# Transfer bubbles: aspect ratio independent of volume

**Claim.** Liquid is trapped under a two-dimensional film transferred onto a flat, rigid wafer. For a circular bubble of fixed volume whose elastic energy is that of stretching,

$$\frac{h}{R}=\left(\frac{\pi G}{5cY}\right)^{1/4}.$$

The volume does not appear.

## Conventions and premises

- $R$: base radius. $h$: central height. $V$: liquid volume. $r$: radial coordinate. Primes on $u,w,N_r$ mean $d/dr$.
- $w(r)$: upward deflection. $u(r)$: outward radial displacement.
- $Y$: two-dimensional Young modulus (force per length). $\nu$: Poisson ratio.
- $G>0$: energy cost per base area of replacing film–wafer contact by film–liquid and liquid–wafer interfaces, $G=\gamma_{fl}+\gamma_{lw}-\gamma_{fw}$.
- $p$: pressure of the liquid in excess of the pressure above the film.
- The film is isotropic, linearly elastic and free of prestrain. Slopes are small and bending energy is dropped.
- The attached film does not slide: $u(R)=w(R)=0$.

Strains and tensions:

$$e_r=u'+\tfrac12 w'^2,\qquad e_t=\frac ur,$$

$$N_r=\frac{Y(e_r+\nu e_t)}{1-\nu^2},\qquad N_t=\frac{Y(e_t+\nu e_r)}{1-\nu^2}.$$

Stretching energy per area: $W=\tfrac12(N_re_r+N_te_t)$.

## Route 1: minimum of the total energy

**Step 1: scale the shape.** Put $\rho=r/R$ and

$$w=h\,f(\rho),\qquad u=\frac{h^2}{R}\,g(\rho),\qquad f(0)=1,\quad f(1)=g(1)=0.$$

Both strains then equal $h^2/R^2$ times functions of $\rho$. Since $W$ is quadratic in strain and the area scales as $R^2$,

$$U_{el}=C[f,g]\,\frac{Yh^4}{R^2},\qquad V=B[f]\,hR^2,\qquad B=2\pi\int_0^1 f\rho\,d\rho .$$

**Step 2: relax the shape at fixed $V$ and $R$.** Eliminate $h$:

$$U_{el}=\frac{C[f,g]}{B[f]^4}\,\frac{YV^4}{R^{10}}.$$

The shape that minimises $C/B^4$ depends on neither $V$, $R$ nor $Y$. Call its values $C=c$ and $B=\beta$. They are numbers set by $\nu$.

**Step 3: relax the radius at fixed $V$.** The total energy is

$$U(R)=\frac{cYV^4}{\beta^4R^{10}}+\pi GR^2 .$$

Its derivative, with $h=V/(\beta R^2)$ restored, is

$$\frac{dU}{dR}=-\frac{10\,cYh^4}{R^3}+2\pi GR .$$

Setting it to zero gives

$$\frac{h^4}{R^4}=\frac{\pi G}{5cY}.$$

**Step 4: check the kind of extremum.**

$$\frac{d^2U}{dR^2}=\frac{110\,cYV^4}{\beta^4R^{12}}+2\pi G>0 ,$$

so the stationary radius is the minimum at fixed volume.

## Route 2: force balance and peeling at the contact line

This route minimises no energy and does not fix the volume. It uses local equilibrium of the film and an energy balance for a narrow strip at the edge.

**Step 1: equilibrium inside the bubble.** In-plane and vertical balance read

$$(rN_r)'=N_t,\qquad (rN_rw')'=-pr .$$

**Step 2: condition at the contact line.** Let the line advance from $R$ to $R+\delta$. A strip of width $\delta$, previously flat and unstrained, joins the bubble.

- Its outer end stays at $u=w=0$.
- Its inner end moves by $-u'\delta$ radially and $-w'\delta$ vertically.
- The film inside pulls this end with force per length $(-N_r,\,-N_rw')$.
- The work per length is $N_r(u'+w'^2)\delta$ to first order. Pressure work on the strip is of order $\delta^2$.

The work supplies the stored energy $W\delta$ and the interface cost $G\delta$. For a reversible line at rest,

$$G=\big[N_r(u'+w'^2)-W\big]_{r=R}.$$

**Step 3: carry the edge value into the interior.** Define

$$Q(r)=r^2\big[N_r(u'+w'^2)-W\big],\qquad Q(R)=R^2G .$$

Differentiate the three parts, using the equilibrium equations and $dW=N_r\,de_r+N_t\,de_t$:

$$(r^2N_ru')'=rN_tu'+rN_r(u'+ru''),$$

$$(r^2N_rw'^2)'=-pr^2w'+rN_r(w'^2+rw'w''),$$

$$(r^2W)'=2rW+r^2N_r(u''+w'w'')+rN_tu'-N_tu .$$

Add the first two and subtract the third. The second derivatives cancel. With $2W=N_re_r+N_te_t$,

$$Q'=\tfrac12\,rN_rw'^2-pr^2w' .$$

**Step 4: integrate from 0 to $R$.** Integration by parts with $w(R)=0$ gives

$$\int_0^R rN_rw'^2dr=p\int_0^R rw\,dr=\frac{pV}{2\pi},\qquad \int_0^R r^2w'dr=-2\int_0^R rw\,dr=-\frac V\pi .$$

Hence

$$R^2G=\frac{pV}{4\pi}+\frac{pV}{\pi}=\frac{5pV}{4\pi}.$$

**Step 5: express $pV$ through the elastic energy.**

$$U_{el}=2\pi\int_0^R Wr\,dr=\pi\int_0^R\big(rN_ru'+N_tu+\tfrac12rN_rw'^2\big)dr .$$

The first two terms form $(rN_ru)'$ and integrate to zero because $u(R)=0$. The third gives $U_{el}=pV/4$. Therefore

$$G=\frac{5U_{el}}{\pi R^2}=\frac{5cYh^4}{\pi R^4},\qquad c\equiv\frac{U_{el}R^2}{Yh^4}.$$

This is the claim, provided $c$ is free of $V$. The next step shows that by solving for the shape.

**Step 6: find $c$.** From $u=re_t$ follows $(re_t)'=e_r-\tfrac12w'^2$. Insert $Ye_t=N_t-\nu N_r$ and $Ye_r=N_r-\nu N_t$. The terms in $\nu$ cancel by in-plane balance, leaving

$$r^2N_r''+3rN_r'=-\tfrac12Yw'^2 .$$

Vertical balance integrates to $w'=-pr/(2N_r)$. Write $N_0=N_r(0)$ and

$$N_r=N_0F(t),\qquad t=t_e\frac{r^2}{R^2},\qquad t_e=\frac{Yp^2R^2}{32N_0^3}.$$

The equation becomes parameter-free:

$$F^2\,(tF''+2F')=-1,\qquad F(0)=1 .$$

The clamped edge, $N_t=\nu N_r$ at $r=R$, fixes $t_e$ through

$$(1-\nu)F(t_e)+2t_eF'(t_e)=0 .$$

Integrating $w'$, and then $w$ over the base, gives

$$h=\frac{pR^2}{4N_0}J,\qquad V=\frac{\pi pR^4}{4N_0}K,\qquad J=\int_0^1\frac{dx}{F(t_ex)},\qquad K=\int_0^1\frac{x\,dx}{F(t_ex)} .$$

With $U_{el}=pV/4$,

$$c=\frac{\pi K}{2t_eJ^4},\qquad \beta=\frac{V}{hR^2}=\frac{\pi K}{J}.$$

Both depend on $\nu$ and on nothing else. The relaxed shape of Route 1 obeys the same equilibrium equations, with $p$ as the multiplier of the volume constraint, so its $c$ and $\beta$ are these numbers.

## Numbers for a model film

The model is a two-dimensional semiconductor film on an oxide wafer with trapped liquid. Its parameters are assumed: $Y=$ 150 N/m, $\nu=$ 0.2, $G=$ 0.05 J/m².

**Series for $F$.** Put $F=\sum a_nt^n$ with $a_0=1$. Let $s_m$ be the coefficients of $F^2$ and $g_m=(m+1)(m+2)a_{m+1}$ those of $tF''+2F'$. Then

$$g_0=-1,\qquad g_m=-\sum_{j=1}^{m}s_jg_{m-j}\quad(m\ge1).$$

The sum is kept through $t^{10}$. The results are:

- $t_e=$ 0.420
- $c=$ 1.32
- $\beta=$ 1.64
- $h/R=$ 0.112

**Three bubbles.** At fixed volume, Route 1 gives

$$R=\left(\frac V\beta\right)^{1/3}\left(\frac{5cY}{\pi G}\right)^{1/12},\qquad h=\frac{V}{\beta R^2}.$$

Route 2 gives the pressure, from $R^2G=5pV/(4\pi)$:

$$p=\frac{4\pi G}{5\beta h}.$$

| $V$ (nm³) | $R$ (nm) | $h$ (nm) | $h/R$ | $p$ (MPa) |
|---|---|---|---|---|
| 10⁵ | 81.5 | 9.15 | 0.112 | 8.35 |
| 10⁶ | 176 | 19.7 | 0.112 | 3.88 |
| 10⁷ | 378 | 42.4 | 0.112 | 1.80 |

Radius and height grow as $V^{1/3}$. Pressure falls as $V^{-1/3}$. The ratio $h/R$ stays put.

The total energy $U$ of Route 1 is plotted against $h/R$ for the smallest and the largest bubble, with $V=$ 10⁵ and 10⁷ nm³. Along each curve the radius varies at fixed volume, with $Y=$ 150 N/m, $\nu=$ 0.2 and $G=$ 0.05 J/m². The larger bubble costs more energy, but both curves have their minimum at the same ratio, $h/R=$ 0.112.

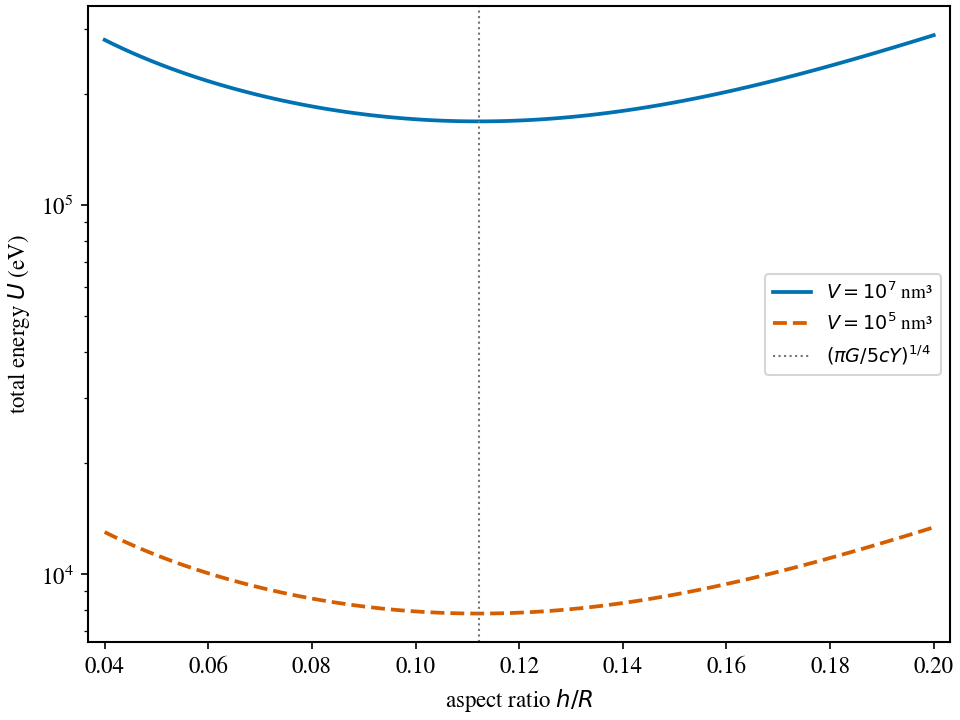

**Slope check.** The edge slope is $|w'(R)|=pR/(2N_r(R))$. Its square is 0.0686 in this model, below one tenth. By the scaling of Route 1 it is the same for all three bubbles.

**Reading a measured ratio.** Solved for the interface cost, the result is

$$G=\frac{5cY}{\pi}\left(\frac hR\right)^4 .$$

A small relative error in $h/R$ enters $G$ fourfold. An error in $Y$ enters once.

## What each route assumes

**Both routes**

- Circular base, flat rigid wafer, uniform $G$.
- Small slopes, linear isotropic elasticity, no prestrain, no bending energy.
- No sliding of the attached film. This enters the value of $c$.

**Route 1**

- The liquid volume is fixed while $R$ varies.
- A relaxed shape exists at each $V$ and $R$.
- Elastic energy scales as $h^4/R^2$ and volume as $hR^2$. The factor 5 comes from these two exponents, without the local stresses.
- It also settles stability: at fixed volume the equilibrium is a minimum.

**Route 2**

- Force balance holds at each point of the film, under uniform pressure.
- The contact line is reversible: the same $G$ is paid on advance and recovered on retreat.
- The volume need not be held fixed. The route therefore finds the equilibrium but does not decide its stability.
- The factor 5 comes from the two integrals in Step 4, which contribute in the ratio 1 to 4.